Question: Eutectic spacing and undercooling in a Sn-9Zn solder joint: why is λΔT independent of speed?

I am modelling a solder joint of Sn with 9 wt% Zn that freezes directionally at v = 5 µm/s. The two solids grow side by side as parallel lamellae with period λ (one Sn lamella plus one Zn lamella). I want the spacing and the front undercooling ΔT, measured from the eutectic temperature.

My model takes the alloy composition as the eutectic composition, the two solids as pure Sn and pure Zn, and the molar volumes of all phases as equal. The atomic masses are 118.71 amu for Sn and 65.38 amu for Zn. The other parameters are assumed, not measured:

• diffusivity of Zn in the liquid: D = 2 × 10⁻⁹ m²/s
• liquidus slopes, as magnitudes per unit atomic fraction: m_S = 220 K (Sn side), m_Z = 500 K (Zn side)
• Gibbs–Thomson coefficients: Γ_S = 7 × 10⁻⁸ K·m, Γ_Z = 10⁻⁷ K·m
• contact angles, measured from the mean front plane to the solid–liquid interface at the three-phase junction: sin θ_S = 0.5, sin θ_Z = 0.8

(a) What are λ and ΔT if the lamellae choose the spacing of least undercooling?
(b) What happens at four times the speed? I have read that λΔT stays the same, although λ and ΔT both change. Does that still hold if the spacing cannot adjust?

Answer:

In your model λ = 3.34 µm and ΔT = 0.226 K. At four times the speed λ halves and ΔT doubles, so the product stays put. With a frozen spacing it does not. The derivation below shows why.

1. Composition

Let C be the atomic fraction of Zn. The alloy has

φ = (w/M_Zn) / [w/M_Zn + (1 − w)/M_Sn] = 0.152,

where w is the mass fraction of Zn. Since the solids are pure and the molar volumes equal, φ is also the volume fraction of the Zn lamellae.

2. Diffusion ahead of the front

Use a frame moving with the front, with liquid at z > 0 and x = 0 at the centre of a Zn lamella. For the diffusion problem, treat the front as flat. Steady diffusion obeys

D(∂²C/∂x² + ∂²C/∂z²) + v ∂C/∂z = 0.

The periodic solution that tends to φ far away is

C = φ + B₀ exp(−vz/D) + Σ Bₙ cos(2πnx/λ) exp(−kₙz), n = 1, 2, 3, …
kₙ = v/(2D) + √[(v/(2D))² + (2πn/λ)²].

Solute conservation at z = 0 reads −D ∂C/∂z = v(C − C_S), with C_S = 1 in Zn and 0 in Sn. The B₀ terms cancel, leaving

Σ (Dkₙ − v) Bₙ cos(2πnx/λ) = v(φ − C_S).

The n-th cosine coefficient of φ − C_S is −2 sin(πnφ)/(πn). For vλ/D ≪ 1, replace Dkₙ − v by 2πnD/λ. Then

Bₙ = −vλ sin(πnφ)/(π²n²D).

Averaging the cosine over a Zn lamella gives sin(πnφ)/(πnφ). The cosine terms average to zero over a full period, which fixes their mean over Sn as well:

mean C over Zn = φ + B₀ − vλP/(Dφ)
mean C over Sn = φ + B₀ + vλP/[D(1 − φ)]
P = Σ sin²(πnφ)/(πn)³ = 0.0114.

So the mean liquid composition is below φ + B₀ ahead of Zn and above it ahead of Sn.

3. Curvature

Let ψ be the local tilt of the interface. Its curvature, positive when the solid bulges into the liquid, is the rate at which sin ψ changes along x, up to sign. The tilt is zero at a lamella's centre and θ at its edge, so the mean curvature is sin θ divided by the half-width:

2 sin θ_S/[(1 − φ)λ] for Sn, and 2 sin θ_Z/(φλ) for Zn.

4. One undercooling for both phases

Take straight liquidus lines and local equilibrium at the interface, without kinetic undercooling. Adding the solute and curvature parts gives

Sn: ΔT = m_S{B₀ + vλP/[D(1 − φ)]} + 2Γ_S sin θ_S/[(1 − φ)λ]
Zn: ΔT = m_Z{−B₀ + vλP/(Dφ)} + 2Γ_Z sin θ_Z/(φλ).

Assume that the mean ΔT is the same for both phases. Divide each line by its slope and add: B₀ drops out. With m̄ = m_S m_Z/(m_S + m_Z) = 153 K,

ΔT = K₁λv + K₂/λ
K₁ = m̄P/[Dφ(1 − φ)]
K₂ = 2m̄{Γ_S sin θ_S/[m_S(1 − φ)] + Γ_Z sin θ_Z/(m_Z φ)}.

Your data give

K₁ = 6.77 × 10⁹ K·s/m²
K₂ = 3.78 × 10⁻⁷ K·m.

The units check: K₁λv has units (K·s/m²)·m·(m/s) = K, and K₂/λ has units K·m/m = K.

5. Part (a): the extremum

The growth equation alone leaves λ free. Your least-undercooling condition supplies the missing relation. At fixed v,

d(ΔT)/dλ = K₁v − K₂/λ² = 0, hence λ²v = K₂/K₁.

The second derivative, 2K₂/λ³, is positive, so this is a minimum. Numerically,

K₂/K₁ = 55.9 µm³/s
λ = √[K₂/(K₁v)] = 3.34 µm
ΔT = 2√(K₁K₂v) = 0.226 K.

The diffusion and curvature terms are equal here, each contributing 0.113 K.

Two checks:

• Equating the Sn and Zn lines gives B₀ = 0.0804 at.% Zn. Put back into either line, it returns the same ΔT. The positive sign means that the mean liquid composition at the front is shifted towards Zn.

• Keeping v in Dkₙ − v would multiply Bₙ by √(1 + ε²) + ε, where ε = vλ/(4πnD). This factor is largest for n = 1, where it raises Bₙ by 0.067 %. The small-vλ/D step is therefore consistent with the spacing found.

6. Part (b): four times the speed

If the spacing adjusts to the new minimum, λ ∝ 1/√v and ΔT ∝ √v. At 20 µm/s,

λ = 1.67 µm
ΔT = 0.453 K.

Multiplying the two extremum formulas removes v:

λΔT = √[K₂/(K₁v)] · 2√(K₁K₂v) = 2K₂ = 0.757 K·µm.

The diffusivity cancels too, because it enters through K₁ alone.

If the spacing instead stays at its old value, the diffusion term becomes four times as large while the curvature term does not change. Each was K₂/λ before, so

ΔT = 4K₂/λ + K₂/λ = 5K₂/λ = 0.566 K.

Now λΔT = 5K₂ instead of 2K₂. In general, λΔT = K₁λ²v + K₂. This is independent of speed when λ²v is held constant, and the least-undercooling condition does exactly that, with K₁ and K₂ themselves taken as independent of v.

Both minima lie on the same hyperbola, λΔT = 2K₂, in this plot of ΔT against λ at v = 5 µm/s and at four times that speed, with K₁ and K₂ fixed at the values found above. At the old spacing, marked by the vertical line, the curve for the higher speed has already passed its minimum and stands above the hyperbola, at 0.566 K.

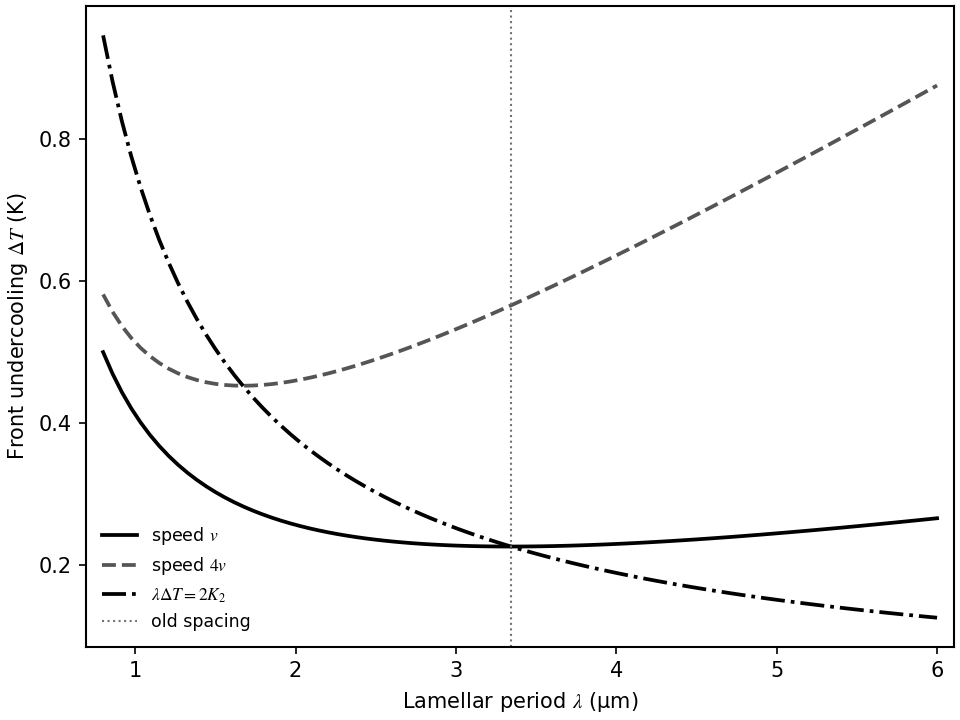

